FOUR-THIRDS LAW FOR THE DEEP TAIL OF BOUNDARY DIFFUSION

Result. Let w = y [2√(D/t)/(sδD_b)]^(1/2). In the Harrison B limit with constant surface concentration and no direct lattice diffusion from the surface,

ln(c/c₀) = −3 (w/4)^(4/3) [1 + o(1)], w → ∞.

Here c is the lattice concentration at the face of the boundary. Fisher's exponent is linear in w and is therefore not the asymptote.

1. PREMISES AND CONVENTIONS

Geometry. A flat grain boundary of width δ runs from the surface y = 0 straight down. Depth is y ≥ 0. The distance into the lattice, measured from a face of the boundary, is x ≥ 0. The two sides are mirror images. Lattice and boundary extend without limit in x and y.

P1. The diffusivities D (lattice) and D_b (boundary) are constants.
P2. The concentration is uniform across the boundary. Segregation equilibrium holds at its faces: c_b(y,t) = s c(0,y,t), with s constant.
P3. Initially c = 0. From t = 0 on, c = c₀ at x = 0, y = 0.
P4. Neighbouring boundaries do not interact.
P5. Two terms are dropped: storage in the boundary and lattice diffusion along y. Section 2 gives the small parameters that multiply them.

Logarithms are natural. erfc(x) = (2/√π) ∫ₓ^∞ e^(−r²) dr. The boundary enters through the product P = sδD_b.

2. EQUATIONS AND SCALING

Fick's second law in the lattice:

∂c/∂t = D (∂²c/∂x² + ∂²c/∂y²).

Balance on a slice of boundary, which loses phosphorus through two faces:

δ ∂c_b/∂t = δD_b ∂²c_b/∂y² + 2D (∂c/∂x) at x = 0.

Insert c_b = s c:

sδ ∂c/∂t = P ∂²c/∂y² + 2D ∂c/∂x at x = 0.

Fix the observation time t. Denote running time by τt, with 0 ≤ τ ≤ 1 up to the observation, and set

ξ = x/√(Dt), Y = y/L, L² = P/[2√(D/t)], C = c/c₀.

The factor of ∂²C/∂Y² in the boundary balance is P/L² = 2√(D/t). The factor of ∂C/∂ξ is 2D/√(Dt) = 2√(D/t), the same. Division gives

∂C/∂τ = ∂²C/∂ξ² + ε₂ ∂²C/∂Y², ε₂ = Dt/L²,
ε₁ ∂C/∂τ = ∂²C/∂Y² + ∂C/∂ξ at ξ = 0, ε₁ = sδ/[2√(Dt)].

P5 means ε₁ → 0 and ε₂ → 0 at fixed Y. The limit Y → ∞ is taken afterwards. What remains is

(1) ∂C/∂τ = ∂²C/∂ξ²,
(2) ∂²C/∂Y² + ∂C/∂ξ = 0 at ξ = 0,

with C = 0 at τ = 0, C = 1 at ξ = Y = 0, and C → 0 for large ξ or Y. At the observation time τ = 1, and Y = y/L is the w of the result.

3. SOLUTION

Step 1: Laplace transform. Let Ĉ = ∫₀^∞ e^(−pτ) C dτ with p > 0. Equation (1) becomes pĈ = ∂²Ĉ/∂ξ². Its decaying solution is

Ĉ = A(Y) e^(−ξ√p).

Equation (2) then gives A″ = √p A. With A(0) = 1/p and decay in Y,

(3) Ĉ = (1/p) exp(−Y p^(1/4) − ξ√p).

Step 2: remove the fourth root. Define

k(Y,v) = Y/(2√π v^(3/2)) · exp[−Y²/(4v)].

For u > 0,

(4) ∫₀^∞ k(Y,v) e^(−uv) dv = e^(−Y√u).

Proof. Put r = Y/(2√v) and B = Y√u/2. The left side becomes

(2/√π) ∫₀^∞ exp(−r² − B²/r²) dr = (2/√π) e^(−2B) ∫₀^∞ exp[−(r − B/r)²] dr.

The Cauchy–Schlömilch transformation gives √π/2 for the last integral, and 2B = Y√u.

Use (4) with u = √p in (3):

Ĉ = ∫₀^∞ k(Y,v) (1/p) e^(−(v+ξ)√p) dv.

Step 3: invert. The function erfc[a/(2√τ)] solves the one-dimensional diffusion equation in a and τ, with value 1 at a = 0 and initial value 0. Its transform is therefore e^(−a√p)/p. All integrands are positive, so Tonelli's theorem allows the integrals to be exchanged. By uniqueness of the Laplace transform,

(5) C(ξ,Y,τ) = ∫₀^∞ k(Y,v) erfc[(v+ξ)/(2√τ)] dv.

Check of (2). Differentiation gives ∂²k/∂Y² = ∂k/∂v. Integrate by parts in v; the end terms vanish for Y > 0. Since erfc depends on v + ξ, the result is ∂²C/∂Y² = −∂C/∂ξ, as required.

At the boundary face and at the observation time,

(6) f(w) = C(0,w,1) = ∫₀^∞ k(w,v) erfc(v/2) dv.

4. DEEP TAIL

Step 1: locate the exponent. Write

erfc(x) = e^(−x²) E(x), E(x) = (2/√π) ∫₀^∞ exp(−r² − 2xr) dr.

From this integral, 0 < E ≤ 1 for x ≥ 0, and E(x) → 1/(√π x) in ratio as x → ∞. The exponent in (6) is thus −[w²/(4v) + v²/4]. The bracket is stationary where v³ = w²/2.

Step 2: scale the integral. Let m = (w²/2)^(1/3) and v = mz. Since w² = 2m³,

(7) f = [m/√(2π)] ∫₀^∞ z^(−3/2) E(mz/2) e^(−m²ψ(z)) dz,
ψ(z) = 1/(2z) + z²/4.

The derivatives are

ψ′ = −1/(2z²) + z/2, ψ″ = 1/z³ + 1/2 > 0.

So z = 1 is the sole minimum, with ψ(1) = 3/4 and ψ″(1) = 3/2.

Step 3: bound the remainder. Choose a fixed η between 0 and 1. Where |z − 1| ≥ η, convexity gives ψ ≥ 3/4 + μ with some μ > 0. For m > 1 write m²ψ = (m² − 1)ψ + ψ. With E ≤ 1, this part of f is at most

[m/√(2π)] e^(−(m²−1)(3/4+μ)) ∫₀^∞ z^(−3/2) e^(−ψ) dz.

The integral is finite and independent of m. Relative to e^(−3m²/4), this part vanishes exponentially in m².

Step 4: evaluate the neighbourhood of z = 1. There E(mz/2) → 2/(√π mz) in ratio, uniformly in z. Laplace's method supplies the Gaussian factor √[2π/(3m²/2)] = √(4π/3)/m. Hence

f ≈ [m/√(2π)] · [2/(√π m)] · [√(4π/3)/m] · e^(−3m²/4)
 = √[8/(3π)] · e^(−3m²/4)/m,

where ≈ means that the ratio of the two sides tends to 1.

Step 5: return to w. Let

q = (w/4)^(4/3).

Then m² = (w²/2)^(2/3) = 4q and m = 2√q. Therefore

(8) f(w) ≈ √[2/(3πq)] e^(−3q),
ln f = −3q − ½ ln q + ½ ln[2/(3π)] + o(1).

Because (ln q)/q → 0, the leading term is

ln f = −3 (w/4)^(4/3) [1 + o(1)].

This is the stated law. It fixes the leading term of the logarithm; the concentration itself also carries the factor √[2/(3πq)].

5. FISHER'S EXPONENT

Fisher's closure assigns to each depth the lattice flux of a face held at its present concentration since τ = 0:

−∂C/∂ξ = C/√(πτ) at ξ = 0.

At τ = 1, equation (2) becomes C″ = C/√π, with the decaying solution

f_F = exp(−w/π^(1/4)).

The ratio ln f / ln f_F grows as w^(1/3) by (8). The linear exponent thus overestimates the deep tail without bound: f/f_F → 0.

Numerical integration of (6) gives:

w | −ln f | 3q | −ln f/(3q) | −ln f_F
10 | 11.62 | 10.18 | 1.142 | 7.511
40 | 66.95 | 64.63 | 1.036 | 30.05
160 | 413.6 | 410.4 | 1.008 | 120.2

The fourth column falls towards 1 down the table.

Step 5 of Section 4, the return to w, gives the leading term −3q, which is plotted here against w together with ln f from numerical integration of (6) and Fisher's exponent, all at ξ = 0 and τ = 1. The integrated curve bends downwards with the four-thirds law and stays slightly below it. Fisher's straight line lies above both and departs further from them as w grows.

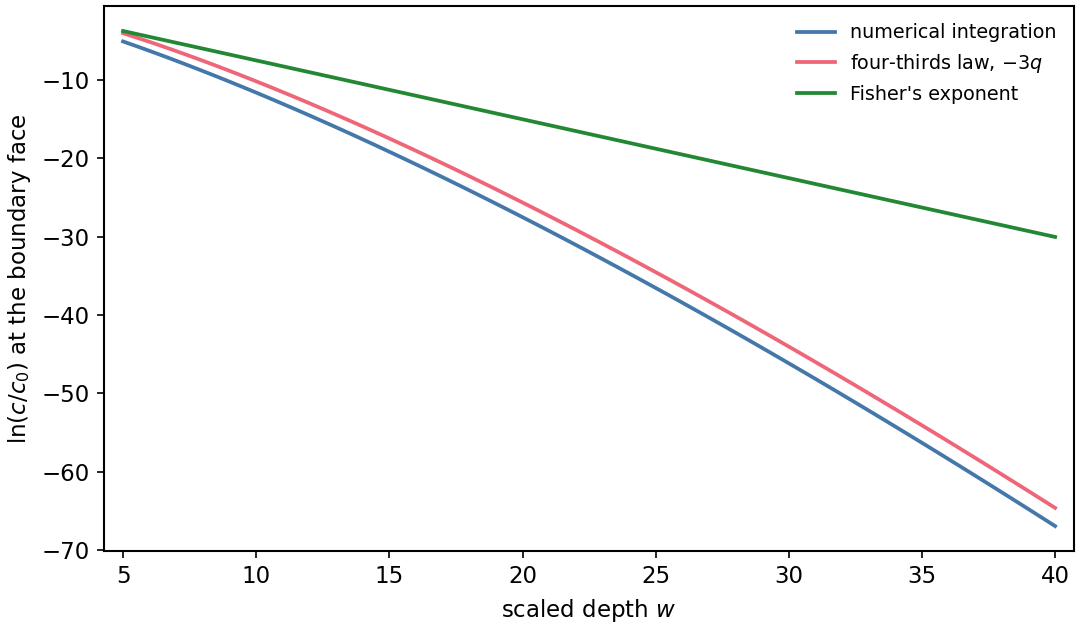

6. DEPTH PROFILE AVERAGED OVER A PLANE

A SIMS profile is modelled here as the average over a plane of constant depth. Let Λ be the boundary length per unit area of that plane. Under P5 the boundary's own content is dropped, and two lattice sides contribute:

(9) c̄ = 2Λ√(Dt) c₀ H(w), H(w) = ∫₀^∞ C(ξ,w,1) dξ.

With ierfc(x) = ∫ₓ^∞ erfc(r) dr, equation (5) gives

H(w) = ∫₀^∞ k(w,v) · 2 ierfc(v/2) dv.

For x → ∞, l'Hôpital's rule gives ierfc(x) → erfc(x)/(2x) in ratio. The new factor in the integrand is therefore 2/v, which equals 2/m = 1/√q at the minimum. The remainder bound carries over, since erfc(x+r) ≤ e^(−x²) e^(−r²) makes e^(x²) ierfc(x) bounded. Thus

(10) H(w) ≈ √[2/(3π)] e^(−3q)/q.

The average obeys the same four-thirds law; its algebraic factor differs from that of f.

Two-depth evaluation. Since q is proportional to y^(4/3), equation (10) makes ln(y^(4/3) c̄) linear in y^(4/3). Let depths y₁ < y₂ have averages c̄₁ and c̄₂, and put ρ = (y₂/y₁)^(4/3). Then q₂ = ρq₁, and

ln(c̄₁/c̄₂) = 3q₁(ρ − 1) + ln ρ,

(11) q₁ = ln[c̄₁/(ρc̄₂)] / [3(ρ − 1)].

From w₁ = 4q₁^(3/4) and P = 2√(D/t) (y₁/w₁)²,

(12) P = √(D/t) y₁² / [8 q₁^(3/2)].

Fisher's closure gives a lattice profile whose integral over ξ does not depend on depth except through f_F. Its two-depth evaluation is therefore

(13) w₁ = π^(1/4) ln(c̄₁/c̄₂) / (y₂/y₁ − 1), P_F = 2√(D/t) (y₁/w₁)².

7. ILLUSTRATION: PHOSPHORUS TAIL IN POLYSILICON

Model system: a polysilicon layer treated as a half-space, annealed at 850 °C for 14400 s. All material parameters are assumed for this temperature:

D = 10⁻¹⁵ cm²/s
D_b = 10⁻¹² cm²/s
δ = 0.5 nm
s = 2
c₀ = 2 × 10²⁰ cm⁻³

The grains are assumed to be columns of square cross-section with side g = 1000 nm. Each side is shared by two grains, so Λ = 2/g.

Scales:

P = 1.00 × 10⁻¹⁹ cm³/s
√(Dt) = 37.9 nm
L = 138 nm
ε₁ = 0.0132
ε₂ = 0.0759

Both small parameters are below one tenth, and √(Dt) is less than one tenth of g. The numbers below belong to the limiting model, equations (1) and (2).

Profile at two depths, with c̄ from numerical integration of H in (9) and c̄_as from the asymptotic form (10):

y (nm) | w | 3q | c̄ (cm⁻³) | c̄_as (cm⁻³)
900 | 6.53 | 5.77 | 1.65 × 10¹⁶ | 2.27 × 10¹⁶
1200 | 8.71 | 8.47 | 8.26 × 10¹⁴ | 1.04 × 10¹⁵

A half-space without boundaries, with the same c₀, D and t, would hold c₀ erfc[y/(2√(Dt))]. This is below c̄ at both depths.

Now treat the two integrated values of c̄ as synthetic SIMS readings and recover P.

Four-thirds law, (11) and (12):
q₁ = 1.86, P = 1.05 × 10⁻¹⁹ cm³/s, which is 1.05 times the input.

Fisher's linear exponent, (13):
P_F = 2.98 × 10⁻²⁰ cm³/s, which is 0.298 times the input.

For this model tail, the four-thirds evaluation returns the boundary product to within 10 percent, while the linear one returns less than half of it.